# Choosing a formula for ion survival

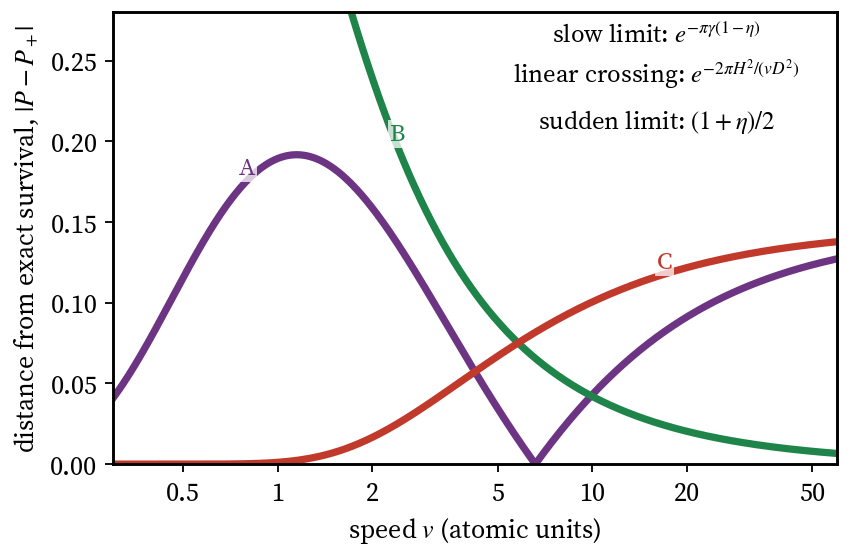

Secondary-ion mass spectrometry identifies the atoms knocked out of a surface, but its analyser accepts only those that arrive charged. An atom that leaves an ionic solid as a positive ion can take an electron back on the way out. Its survival probability $P$ therefore enters directly into the signal, and an error of a factor of two in $P$ becomes the same error in an inferred concentration.

The usual tool dates from 1932, when Landau and Zener treated two energy levels that cross linearly in time. For a departing ion, the levels are an ionic state, with its Coulomb attraction to the vacancy left behind, and a neutral state. Their energies differ by $D$ at large distance, and a coupling $H$ mixes them.

The figure tests three short formulas against the exact two-state result $P_+$ for a Coulomb curve, with speed $v$ and coupling held constant. It is a deliberately severe model case: $D=1$ and $H=0.5$ in atomic units, with $\gamma=1/v$ and $\eta=D/\sqrt{D^2+4H^2}=0.707$. Purple A is the linear crossing, green B the sudden limit and red C the slow limit.

**Which one to use**

Follow whichever curve is lowest, from left to right. Its colour changes twice, and the speeds at those two changes are the limits of a practical recipe: slow formula first, linear crossing next, sudden limit last. The height of the first change is also the worst error of the whole recipe, about 0.06 in probability. Three one-line expressions, each used in its own range, thus cover every speed drawn.

The middle range needs some care. Purple reaches the axis there in a sharp corner, the mark of a difference that changes sign under an absolute value. On the slow side of the corner the linear formula predicts too few ions, and on the fast side too many. Its perfect score at that speed is a cancellation of errors.

On the fast side, purple and red climb towards the same ceiling. Both formulas tend to $P=1$, while the exact result tends to $(1+\eta)/2=0.854$, so both errors approach 0.146. The missing part comes from the model's constant coupling: even at infinite distance, the upper state counted by $P_+$ is partly neutral. A real coupling dies away with distance, so this ceiling should not be carried over to a free ion.

**When a small distance is a large error**

Now look at the left edge, $v=0.3$. Red lies on the axis, so the slow formula can stand in for the exact result:

$$P_+\approx e^{-\pi(1-0.707)/0.3}\approx 0.047 .$$

The linear crossing gives

$$P=e^{-2\pi(0.5)^2/0.3}\approx 0.005 .$$

The difference is the height at which purple meets the left frame. That height is modest compared with the purple hump, yet the linear formula has lost about nine ions in ten. Towards still lower speeds purple sinks further, because both probabilities vanish, while their ratio grows worse. For a spectrometer, which counts ions, the ratio is what matters.

The cause can be read from the exponents. Both have the form $-\text{constant}/v$, with the constant equal to 1.57 for the linear crossing and 0.92 for the slow limit. The Coulomb curve bends appreciably within the wide zone where so strong a coupling acts, and this lowers the exponent by 41 %.

**Back to the instrument**

Sputtered atoms are far slower than anything on this axis. A tin ion that leaves tin dioxide with a final energy of 7 eV passes the crossing at about 4 km/s, or 0.002 atomic units, in a simple one-bond model. By speed alone, that is deep in red's territory. But a plausible coupling for that model is 0.10 eV against $D=3.0$ eV, a ratio of 1/30 instead of 1/2. The curvature correction to the exponent scales roughly as $3H^2/D^2$ when the coupling is weak, which makes it about 0.3 %. The slow and linear formulas then nearly coincide, and the 1932 expression serves well within the model.

So two questions settle the choice: how fast the atom leaves, and how large $H$ is beside $D$. The second decides whether the linear crossing can be trusted at the low speeds where the instrument works.